**Travel-limited bound on inertial energy harvesting**

**1. The bound**

A proof mass m moves in a frame that is shaken with acceleration a(t) = −A cos ωt. Here A is an acceleration amplitude. The displacement z(t) of the mass is measured relative to the frame, and stops confine it to −Z ≤ z ≤ Z. Let F be the total force that the frame exerts on the mass along z. Newton's law in the accelerated frame reads

m z̈ = mA cos ωt + F.

The motion is taken to be continuous, piecewise smooth and periodic with the drive period 2π/ω. The power removed from the mass is P = −⟨F ż⟩, where ⟨ ⟩ is the average over one period. Multiply Newton's law by ż and average. The term m⟨z̈ ż⟩ is the mean rate of change of ½mż² and vanishes for periodic motion, so

P = mA⟨ż cos ωt⟩ = mωA⟨z sin ωt⟩,

where the second form follows by partial integration. Since |z| ≤ Z and ⟨|sin ωt|⟩ = 2/π,

P ≤ (2/π) mωAZ.  (1)

Equality would need z = +Z while sin ωt > 0 and z = −Z while sin ωt < 0. That square wave is discontinuous, so (1) is a least upper bound which continuous motion approaches but does not attain.

The bound can also be counted in strokes. The inertial force is near its peak value mA during each fast crossing, the crossing has length 2Z, and there are two crossings per period. The work per period is 4mAZ, and multiplication by ω/2π returns (1).

For sinusoidal relative motion, z = Z₁ sin(ωt + φ) with Z₁ ≤ Z, the same average gives P = ½mωAZ₁ cos φ. Its maximum is

P_sin = ½ mωAZ.  (2)

Freedom of waveform is therefore worth a factor of at most 4/π over a sinusoid that fills the same travel.

**2. Dimensional analysis**

To find where travel ceases to be the limit, split F into a parasitic viscous force −bż and a remainder F_c. The remainder contains the suspension, latches and transducer. The useful power is

P = −⟨F_c ż⟩ = mωA⟨z sin ωt⟩ − b⟨ż²⟩.  (3)

Losses inside the suspension or the transducer are not subtracted, so (3) bounds the electrical output from above.

The six quantities P, m, ω, A, Z and b involve three independent dimensions. They form three groups:

Π = P/(mωAZ), s = 2bωZ/(mA), κ = ω²Z/A.

Equation (3) contains the mass and the acceleration through the product mA alone. The maximum of P at fixed Z therefore has the form Π = Π(s), and κ drops out. The group κ returns in Section 5, where it sets the forces needed to produce the motion.

It helps to define a damping length

Z* = mA/(2bω), so that s = Z/Z*.

**3. The best motion with damping**

Write θ = ωt, u = z/Z* and p = P/(mωAZ*). Equation (3) becomes

p[u] = ⟨u sin θ⟩ − ½⟨u′²⟩, with |u| ≤ s,  (4)

where the prime is d/dθ.

Case s ≥ 1. Where u is free, a stationary p requires u″ = −sin θ. The periodic solution u = sin θ obeys the travel limit and gives p = ½ − ¼ = ¼.

Case s < 1. Let the mass cross from −s to s during −α < θ < α, rest at s until θ = π − α, and then return by the same law with reversed sign. The crossing obeys u″ = −sin θ and is odd in θ. Zero speed on arrival fixes the linear term:

u = sin θ − θ cos α, u′ = cos θ − cos α.

The condition u(α) = s then determines α:

s = sin α − α cos α, 0 < α ≤ π/2.  (5)

The right side rises steadily from 0 to 1, because its derivative is α sin α. Each s between 0 and 1 thus has one α.

This motion is the maximum. Let v be any other admissible motion. Since −½u′² is concave, partial integration gives

p[v] ≤ p[u] + ⟨(v − u)(sin θ + u″)⟩.

During a crossing the second bracket is zero. During the rest at +s it equals sin θ > 0 while v − u ≤ 0. During the rest at −s both signs are reversed. The added average is never positive, so p[v] ≤ p[u].

Inserting the motion in (4) and integrating gives

p = (sin 2α − 2α cos 2α)/(4π).  (6)

Equations (5) and (6) give the maximum power in parametric form for s ≤ 1. Differentiating both with respect to α and dividing yields the marginal value of travel:

dP/dZ = (2/π) mωA cos α.  (7)

Extra travel is worth most at small α and nothing at α = π/2.

A sinusoid of amplitude Z with the best phase obeys Π_sin = ½ − s/4 for s ≤ 1. The two results compare as follows.

| α | s | Π, best motion | Π, sinusoid |
|---|---|---|---|
| π/12 | 0.00594 | 0.624 | 0.499 |
| π/6 | 0.0466 | 0.585 | 0.488 |
| π/4 | 0.152 | 0.524 | 0.462 |
| π/3 | 0.342 | 0.445 | 0.414 |
| π/2 | 1 | 1/4 | 1/4 |

**4. Regimes, corrections and crossovers**

*Travel-limited regime, s ≪ 1.* Use sin x − x cos x = x³/3 − x⁵/30 + … in (5) and (6):

s = (α³/3)(1 − α²/10 + …),
p = (2α³/3π)(1 − 2α²/5 + …).

Their ratio is Π = (2/π)(1 − 3α²/10 + …). With α ≈ (3s)^(1/3),

P = (2/π) mωAZ [1 − (3/10)(3s)^(2/3) + …].  (8)

The corresponding sinusoid has P = ½mωAZ(1 − s/2). Its first loss is linear in b, while the first loss of the best motion grows as b^(2/3).

A simple ramp shows where the fractional power comes from. Let the mass cross at constant speed during −τ < θ < τ and rest otherwise. Equation (4) gives

Π_ramp = (2/π)[sin τ/τ − s/(2τ)] ≈ (2/π)[1 − τ²/6 − s/(2τ)].

A slow crossing loses τ²/6, because part of it takes place away from the peak of the inertial force. A fast crossing loses s/(2τ) to drag. The sum is least at τ³ = 3s/2, where the relative loss is ½(3s/2)^(2/3). The coefficient of (3s)^(2/3) is then 0.315, against 3/10 for the best motion.

With no damping, the ramp beats the full-travel sinusoid while sin τ/τ > π/4, which means τ < 1.17 rad. The ramp's crossing must then take less than a fraction 0.374 of the drive period.

*Damping-limited regime, s ≥ 1.* The maximum is

P = m²A²/(8b).  (9)

It is reached by a sinusoid of amplitude Z*, and further travel adds nothing. Within this model there is no correction to (9) anywhere in s ≥ 1. Just below the threshold, put α = π/2 − δ. Then 1 − s ≈ πδ/2 and p ≈ ¼ − δ²/2, so

P ≈ [m²A²/(8b)] [1 − (8/π²)(1 − s)²].  (10)

The approach to the plateau is quadratic: a small shortage of travel costs power in second order.

Half-travel Z, expressed as s = Z/Z*, is varied at fixed m, ω, A and b, and the power is plotted as p = P/(mωAZ*) for the best motion, for the best sinusoid and for the lower of the limits (1) and (9). The best motion stays above the sinusoid until both reach the plateau at s = 1. Both fall furthest below the limiting laws at the corner where these meet.

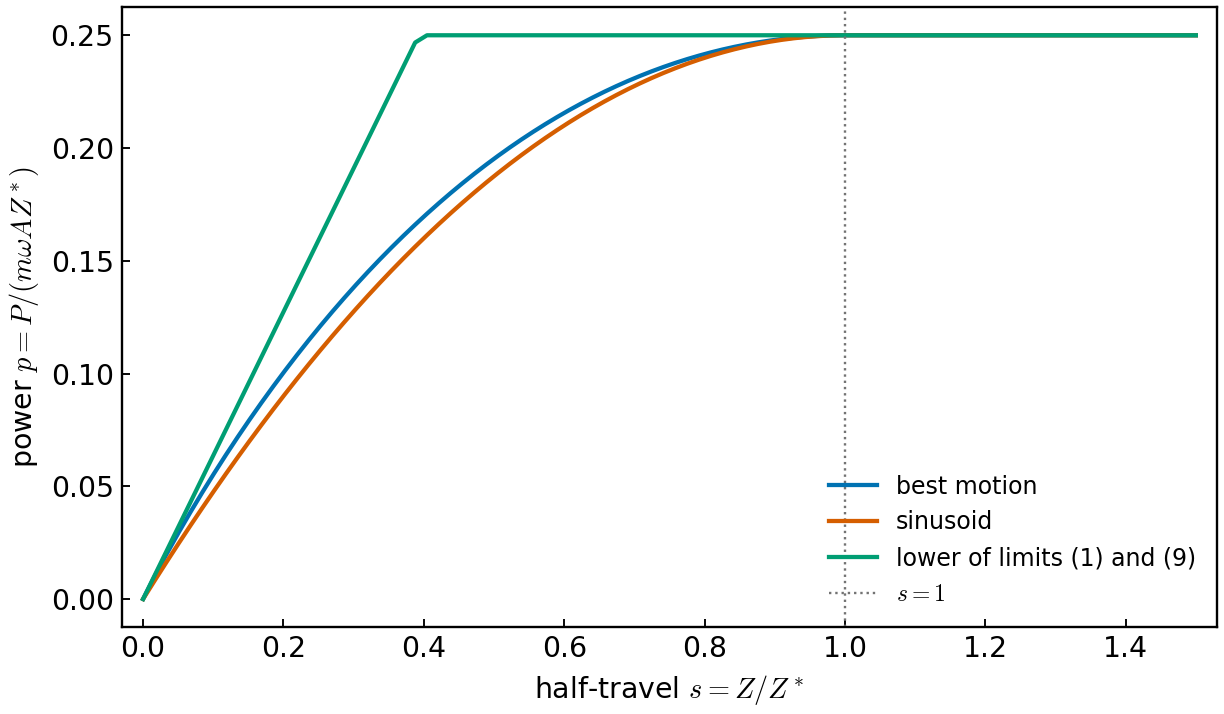

*Crossovers.* The stops begin to matter at s = 1. The two limiting laws (1) and (9) intersect earlier, at s = π/8. For the sinusoid the laws ½mωAZ and m²A²/(8b) intersect at s = ½. Varying one parameter while the other four stay fixed gives these regimes:

| Parameter | Travel-limited side | Damping-limited side | s = 1 at |
|---|---|---|---|
| Z | small Z: P ∝ Z, relative loss ∝ Z^(2/3) | large Z: P independent of Z | mA/(2bω) |
| ω | small ω: P ∝ ω, relative loss ∝ ω^(2/3) | large ω: P independent of ω | mA/(2bZ) |
| b | small b: P independent of b, relative loss ∝ b^(2/3) | large b: P ∝ 1/b | mA/(2ωZ) |
| m | large m: P ∝ m, relative loss ∝ m^(−2/3) | small m: P ∝ m² | 2bωZ/A |
| A | large A: P ∝ A, relative loss ∝ A^(−2/3) | small A: P ∝ A² | 2bωZ/m |

The frequency row changes if the displacement amplitude Y of the base is held fixed instead of A. Then A = ω²Y and s = 2bZ/(mωY), so the two sides trade places. At low frequency P = m²ω⁴Y²/(8b). At high frequency P approaches (2/π)mω³YZ. The threshold s = 1 lies at ω = 2bZ/(mY).

**5. Forces behind the best motion**

Substituting the crossing law into m z̈ = mA cos θ − bż + F_c gives, for the upward stroke,

F_c = −½mA(cos θ + cos α) − mω²Z* sin θ.  (11)

The second term depends on position alone. On the upward stroke z is an odd, increasing function of θ. On the return stroke both z and F_c change sign half a period later, so the same function of z reappears. A nonlinear spring with this characteristic supplies the term and does no net work. A latch holds the mass at each end against the spring and the inertial force.

The first term opposes the velocity throughout the stroke, and the transducer has to supply it. Its peak magnitude is

F_t = ½mA(1 + cos α) < mA.  (12)

Its work gives a second derivation of the power:

p = (1/2π) ∫ (cos²θ − cos²α) dθ, from −α to α,

which reproduces (6).

The spring force peaks at mω²Z* sin α. With Q = mω/b, its ratio to mA is (Q/2) sin α. In the travel-limited regime s = 2κ/Q is small, and the ratio becomes (3κQ²/4)^(1/3). The peak spring force thus equals mA at κ = 4/(3Q²), provided Q ≫ 1 so that α is small there. For larger κ the spring force exceeds mA, although the power bound (1) is unchanged.

**6. An electret harvester with 0.5 mm of travel**

Take the 0.5 mm as the full stop-to-stop distance, so Z = 0.250 mm. The frame vibrates at 50 Hz with A = 5 m/s². The model device has an assumed proof mass of 0.1 g and an assumed parasitic damping coefficient b = 0.1 g/s. The results below belong to this model.

| Quantity | Value |
|---|---|
| Bound (1), no damping | 25 µW |
| Sinusoid (2), no damping | 19.6 µW |
| Damping length Z* | 7.96 mm |
| s | 0.0314 |
| α | 0.458 rad |
| Best motion with damping, (5) and (6) | 23.5 µW |
| Same, from expansion (8) | 23.4 µW |
| Sinusoid with damping | 19.3 µW |
| Damping-limited plateau (9) | 312 µW |

Since s < 1, the stops limit this device. By (7), added half-travel Z is worth 89.7 µW per mm at the working point. Changing one parameter at a time, the threshold s = 1 is reached at a frequency of 1590 Hz with A fixed, at an acceleration amplitude of 0.157 m/s², at a mass of 0.00314 g, or at a damping coefficient of 3.18 g/s.

*Can the electret take up this power?* Model the charged layer as a constant voltage source in series with a variable capacitor C(z). Over a periodic cycle the source does no net work, since the charge returns to its initial value. With voltage v across the capacitor, the electrical force on the mass is ½v² dC/dz.

Let strips of width 2Z repeat with pitch 4Z along a length L. Two complementary sets of counter electrodes fill the pitch, so that one stroke takes one set from full overlap to none and the other from none to full. For parallel plates of width w and effective gap g, with fringing fields left out, each set has the capacitance swing

ΔC = (L/4Z) ε₀w(2Z)/g = ε₀wL/(2g).

Travel cancels: shorter strokes allow more strips. If |v| ≤ V, a set removes at most ½V²ΔC from the mass while its capacitance falls, and it removes nothing while its capacitance rises. With one stroke each way per period, the two sets together obey

P ≤ (ω/2π) V²ΔC = ωV²ε₀wL/(4πg).  (13)

Comparison of (13) with (1) gives the crossover voltage

V_c = √[8mAZg/(ε₀wL)].  (14)

Below V_c the electrical ceiling lies under the inertial bound; above it the inertial bound is the lower one. The frequency has cancelled. At fixed V, the same comparison places the crossover at a half-travel Z_e = V²ε₀wL/(8gmA).

For an assumed w = 10 mm, L = 10 mm, g = 0.05 mm and V = 300 V, the ceiling (13) is 39.8 µW. The crossover voltage is 238 V and the crossover half-travel is 0.398 mm. The device lies on the travel-limited side of both.

The force test agrees. The largest electrical force is V²ΔC/(4Z) = 0.797 mN, while (12) asks for F_t = 0.474 mN. The voltage can therefore be shaped during each stroke to supply the transducer term of (11). The spring term is much larger, with a peak of 34.7 mN, and exceeds what the electrodes can exert. In this model, approaching the waveform bound thus requires elastic energy storage and latches at the ends of travel, while the electret performs the conversion.